# Special k-points: inferring a converged energy from coarse meshes

## The data

MgO has the rock-salt structure, space group 225, and a band gap of 7.83 eV (compiled values, Miglio 2020). Its lattice is therefore face-centred cubic (fcc), and the same number of bands is filled at every wave vector. Its point group $P=O_h$ consists of the 48 signed permutations of three coordinates.

Our premise is that the total energy per formula unit on a mesh is the mesh average of one function $f(\mathbf k)$, the same for every mesh: the sum of the filled band energies in a fixed potential, plus a constant. A space-group operation with rotational part $g$ carries Bloch states at $\mathbf k$ into states of equal energy at $g\mathbf k$, so $f(g\mathbf k)=f(\mathbf k)$. The function has the period of the reciprocal lattice, and we assume that its Fourier series converges absolutely.

With the cubic lattice constant $a$, write

$$\mathbf k=\frac{2\pi}{a}\boldsymbol\kappa,\qquad \mathbf R=\frac a2\,\mathbf l,\qquad \mathbf k\cdot\mathbf R=\pi\,\boldsymbol\kappa\cdot\mathbf l .$$

Lattice vectors have integer $l_i$ with an even sum. Reciprocal lattice vectors have integer $\kappa_i$ that are all even or all odd. The mesh of order $n$ is

$$\kappa_i=\frac{p_i+\eta}{n},\qquad p_i=0,\dots,2n-1 .$$

It is *centred* for $\eta=0$, with energy $E_n^+$, and *shifted* for $\eta=1/2$, with energy $E_n^-$. The cube $0\le\kappa_i<2$ has the volume of two reciprocal primitive cells, so each point is listed twice and the mesh has $N=4n^3$ distinct points.

The following energies were made for this exercise and are rounded to 0.01 meV.

| Order $n$ | Mesh | Energy (eV) |
|---|---|---|
| 1 | shifted | −12.08947 |
| 2 | shifted | −11.94783 |
| 3 | shifted | −11.94285 |
| 4 | shifted | −11.94269 |
| 2 | centred | −11.93751 |

We want the zone average $E_\infty$ of $f$, the amplitude and range of its Fourier coefficients, and the uncertainty of each.

## What a mesh retains

A *star* of lattice vectors is an orbit under $P$, labelled here by one of its triples $\mathbf l$. All $N_m$ vectors of star $m$ share one Fourier coefficient $c(\mathbf R_m)$, so

$$f=\sum_{\mathbf R}c(\mathbf R)e^{i\mathbf k\cdot\mathbf R}=\sum_m f_mA_m(\mathbf k),\qquad A_m=\frac1{N_m}\sum_{\mathbf R\in m}e^{i\mathbf k\cdot\mathbf R},$$

with $f_m=N_m\,c(\mathbf R_m)$. Every plane wave with $\mathbf R\ne0$ averages to zero over the zone, which gives $E_\infty=c(0)$.

> **Predict.** Which plane waves survive the average over a mesh, and what does the shift do to them?

The average factorises into three geometric sums:

$$\frac1{2n}\sum_{p=0}^{2n-1}e^{i\pi(p+\eta)l/n}=\begin{cases}e^{2\pi i\eta j}, & l=2nj,\ j\text{ an integer},\\ 0, & \text{otherwise}.\end{cases}$$

The survivors form the simple cubic *superlattice* $\mathbf R=na\,(j_1,j_2,j_3)$. Each has the average $1$ on the centred mesh and $(-1)^{j_1+j_2+j_3}$ on the shifted one. Both the superlattice and this sign are invariant under $P$. A star function therefore averages to $\pm1$ if its star lies on the superlattice and to zero otherwise, and

$$E_n^\pm-E_\infty=\sum_{\mathbf j\ne0}(\pm1)^{j_1+j_2+j_3}\,c(na\,\mathbf j).\tag{1}$$

A mesh is thus exact for any $f$ whose coefficients vanish at the nonzero vectors of its superlattice.

## The special pair

Since $f$ is constant on each orbit of mesh points, one representative per orbit suffices, with the weight (orbit size)$/N$.

> **Predict.** The shifted mesh with $n=2$ has 32 points. How many evaluations of $f$ does it need, and which star is the first that it fails to remove?

The first Brillouin zone is bounded by $|\kappa_i|=1$ and $|\kappa_1|+|\kappa_2|+|\kappa_3|=3/2$. The mesh points $(\frac14,\frac14,\frac14)$ and $(\frac34,\frac14,\frac14)$ lie strictly inside it, so their 8 and 24 images are all distinct. These images exhaust the mesh:

$$E_2^-=\tfrac14\,f\!\left(\tfrac14,\tfrac14,\tfrac14\right)+\tfrac34\,f\!\left(\tfrac34,\tfrac14,\tfrac14\right).$$

The superlattice has the side $2a$. The pair consequently removes the seven shorter stars 110, 200, 211, 220, 310, 222 and 321, and first fails at star 400, that is at $\mathbf R=(2a,0,0)$. Equation (1) begins

$$E_2^--E_\infty=-6\,c(2a,0,0)+12\,c(2a,2a,0)-8\,c(2a,2a,2a)+\dots$$

## Counting the irreducible points

> **Predict.** Dividing 32 by 48 does not give two orbits. What has to be added to $N$ before dividing by the group order?

Suppose that $P$ maps the mesh onto itself modulo the reciprocal lattice, as it does for our meshes. Count the pairs $(g,\boldsymbol\kappa)$ in which $g$ fixes $\boldsymbol\kappa$ up to a reciprocal lattice vector. Each orbit contributes its size times the order of its stabiliser, which is $|P|$. This gives Burnside's formula,

$$N_{\rm irr}=\frac1{|P|}\sum_{g\in P}\mathrm{Fix}(g),$$

where $\mathrm{Fix}(g)$ is the number of mesh points fixed by $g$.

Take a shifted mesh of even order, on which $2\kappa_i$ is never an integer. A signed permutation splits into cycles of coordinates. If the signs in a cycle multiply to $-1$, a fixed point would need $\kappa_i\equiv-\kappa_i$ modulo 1, so there is none. Three classes remain:

- The identity fixes all $4n^3$ points.
- Each of the six diagonal mirrors fixes $2n^2$. Exchanging $\kappa_1$ and $\kappa_2$ gives a displacement with a zero component, which must then be all even. Hence $\kappa_1=\kappa_2$, which holds for $(2n)^2$ points of the doubly listed cube.
- Each of the eight threefold rotations fixes $n$. The components of the displacement under a cyclic permutation sum to zero and cannot all be odd. Hence $\kappa_1=\kappa_2=\kappa_3$, which holds for $2n$ listed points.

For even $n$ it follows that

$$N_{\rm irr}=\frac{4n^3+12n^2+8n}{48}=\frac{n(n+1)(n+2)}{12}.$$

The orders 2, 4 and 6 need 2, 10 and 28 evaluations.

## The mean-value point

> **Predict.** A single point has three adjustable coordinates. Can it remove the first three stars?

Put $t_i=\cos\pi\kappa_i$, and define $e_1=t_1+t_2+t_3$, $e_2=t_1t_2+t_2t_3+t_3t_1$ and $e_3=t_1t_2t_3$. Summing over the stars gives

$$A_{110}=\frac{e_2}{3},\qquad A_{200}=\frac{2e_1^2-4e_2}{3}-1,\qquad A_{211}=\frac{2e_1e_3-e_2}{3}.$$

The first two vanish when $e_2=0$ and $e_1^2=3/2$. Translation by $(1,1,1)$ reverses every $t_i$, so we may choose $e_1=\sqrt{3/2}$. The *mean-value point* is defined as the point that minimises $|A_{211}|$ under these conditions.

The $t_i$ are the three real roots of $t^2(e_1-t)=-e_3$. The largest lies at or beyond the stationary point $2e_1/3$, and as a cosine it cannot exceed 1. On this interval $t^2(e_1-t)$ is positive and decreasing. Thus $|e_3|$ cannot vanish, and it is least when the largest root is 1. The other two roots are then

$$t_\mp=\tfrac12\left[e_1-1\mp\sqrt{(e_1-1)(e_1+3)}\right].$$

Taking inverse cosines gives $\boldsymbol\kappa^*$ = (0.6223, 0.2953, 0). The third star survives there, with $A_{211}=\sqrt{2/3}-1$, or −0.1835.

## Inverting the data

Equation (1) has infinitely many unknown coefficients. We reduce them by an assumed model for the vectors that it contains:

$$c(a\,\mathbf j)=C\,q^{|j_1|+|j_2|+|j_3|}\quad(\mathbf j\ne0),\qquad q=e^{-a/\lambda}.$$

The amplitude $C$ and the range $\lambda>0$ are unknown. The values inferred below belong to this model and to the made-up data.

> **Predict.** Can the sum in equation (1) now be done in closed form?

It factorises again, and each factor is $\sum_j(\pm1)^jq^{n|j|}=(1\pm q^n)/(1\mp q^n)$. Therefore

$$E_n^\pm=E_\infty+C\left[\left(\frac{1\pm q^n}{1\mp q^n}\right)^3-1\right].\tag{2}$$

For $C>0$ the centred meshes lie above $E_\infty$ and the shifted meshes below it. From here on, write $E_n=E_n^-=E_\infty+Ch_n(q)$, where $h_n$ is the bracket with the lower signs.

> **Predict.** Which combination of $E_1$, $E_2$ and $E_3$ depends on $q$ alone?

Differences remove $E_\infty$, and their ratio removes $C$. With $D_n=E_{n+1}-E_n$ and $\Delta_n=h_{n+1}-h_n$,

$$r(q)\equiv\frac{\Delta_2}{\Delta_1}=\frac{D_2}{D_1},\qquad C=\frac{D_1}{\Delta_1},\qquad E_\infty=E_3-Ch_3.\tag{3}$$

The first equation has at most one root. To see this, put $s=na/(2\lambda)$, so that $1+h_n=\tanh^3s$. Then $\Delta_1$ and $\Delta_2$ are integrals of $\psi=d(\tanh^3s)/d\ln s$ over adjacent intervals of $\ln s$ with the fixed lengths $\ln2$ and $\ln(3/2)$. The slope

$$\frac{d\ln\psi}{d\ln s}=1+\frac{4s}{\sinh2s}-2s\tanh s$$

decreases with $s$, so moving both intervals to larger $s$ lowers $\Delta_2/\Delta_1$. Hence $r$ increases with $q$.

The data give $D_1$ = 141.64 meV and $D_2$ = 4.98 meV, with the ratio 0.03516. Solving equations (3) yields

- $q$ = 0.032000, so that $\lambda/a$ = 0.29053;
- $C$ = 0.8400 eV;
- $E_\infty$ = -11.942685 eV.

The two unused entries test the model. Equation (2) predicts $E_4^-$ = -11.942690 eV and $E_2^+$ = -11.937508 eV. Both differ from the tabulated values by less than half a rounding step.

The plot below shows how far the four shifted-mesh energies lie below the inferred $E_\infty$, together with equation (2) drawn for continuous $n$ at $q$ = 0.0320 and $C$ = 0.8400 eV. The curve passes through the first three entries by construction, and it is nearly straight on the logarithmic scale because each further order reduces the error by a factor of about $1/q$ = 31. At $n=4$ the error has fallen to about half a rounding step, 0.005 meV.

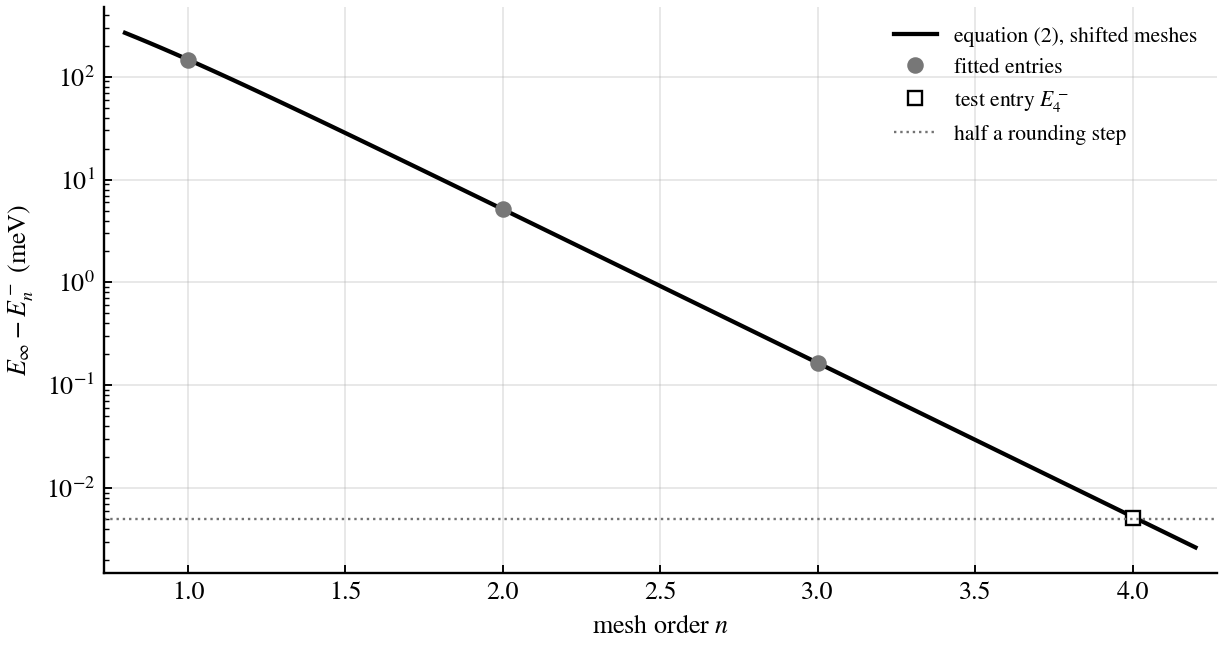

The inferred error of the special pair is -5.145 meV. Its first failing star contributes $-6Cq^2$ = -5.161 meV, and all further stars together contribute 0.016 meV.

## How errors in the data carry through

Assume that the rounding errors are independent and uniform over one step $u$. Each then has the variance $u^{-1}\int_{-u/2}^{u/2}x^2\,dx=u^2/12$, so its standard deviation is $\sigma$ = 0.0029 meV. We propagate these errors to first order.

> **Predict.** Which of the three energies controls the uncertainty of $E_\infty$?

Let a prime denote $d/dq$. Varying $E_n=E_\infty+Ch_n$ gives

$$\delta E_n=\delta E_\infty+h_n\,\delta C+Ch_n'\,\delta q,\qquad h_n'=-\frac{6nq^{n-1}(1-q^n)^2}{(1+q^n)^4}.$$

Taking differences gives $\delta D_n=\Delta_n\,\delta C+C\Delta_n'\,\delta q$. The combination $\delta D_2-r\,\delta D_1$ is free of $\delta C$ and equals $D_1r'\,\delta q$, where $r'=(\Delta_2'-r\Delta_1')/\Delta_1$. Solving in turn,

$$\delta q=\frac{r\,\delta E_1-(1+r)\,\delta E_2+\delta E_3}{D_1r'},$$

$$\delta C=\frac{\delta E_2-\delta E_1-C\Delta_1'\,\delta q}{\Delta_1},\qquad \delta E_\infty=\delta E_3-h_3\,\delta C-Ch_3'\,\delta q .$$

The standard deviation of each parameter is $\sigma$ times the root of the sum of its squared sensitivities.

| Parameter | $\partial/\partial E_1$ | $\partial/\partial E_2$ | $\partial/\partial E_3$ | Standard deviation |
|---|---|---|---|---|
| $q$ | 0.207 per eV | −6.09 per eV | 5.88 per eV | 0.000024 |
| $C$ | −10.6 | 145 | −134 | 0.0006 eV |
| $E_\infty$ | 0.0011 | -0.0658 | 1.0647 | 0.0031 meV |

The finest of the three meshes controls $E_\infty$, whose uncertainty is 1.07 times that of a single entry. An offset common to all the energies cancels in $D_1$ and $D_2$. It leaves $q$ and $C$ unchanged and passes into $E_\infty$ in full, so the sensitivities in the last row sum to 1. From $\lambda=-a/\ln q$ follows $\sigma_\lambda/a=\sigma_q/(q\ln^2q)$, which is 0.00006.

> **Predict.** Would the finer meshes $n=2,3,4$ determine the range better?

The expression for $\delta q$ gives

$$\sigma_q=\frac{\sigma\sqrt{r^2+(1+r)^2+1}}{|D_1r'|}.$$

Raising every index by one replaces $D_1$ in the denominator by $D_2$, which is 28 times smaller. With $r$ and $r'$ recomputed for these meshes, the result is $q$ = 0.0320 ± 0.0008. It agrees with the first value within this uncertainty, which is 34 times larger. For these data, the coarser triple determines $\lambda$ better.

> **Predict.** Do the fitted parameters give the energy at the mean-value point?

They do not. Every superlattice vector in equation (1) has even $l_1,l_2,l_3$, whereas star 211 has odd components. Changing $f_{211}$ therefore leaves every mesh energy $E_n^\pm$ unchanged, while it changes $f(\boldsymbol\kappa^*)$ by $(\sqrt{2/3}-1)\,\delta f_{211}$. No number of mesh energies $E_n^\pm$ determines $f(\boldsymbol\kappa^*)$.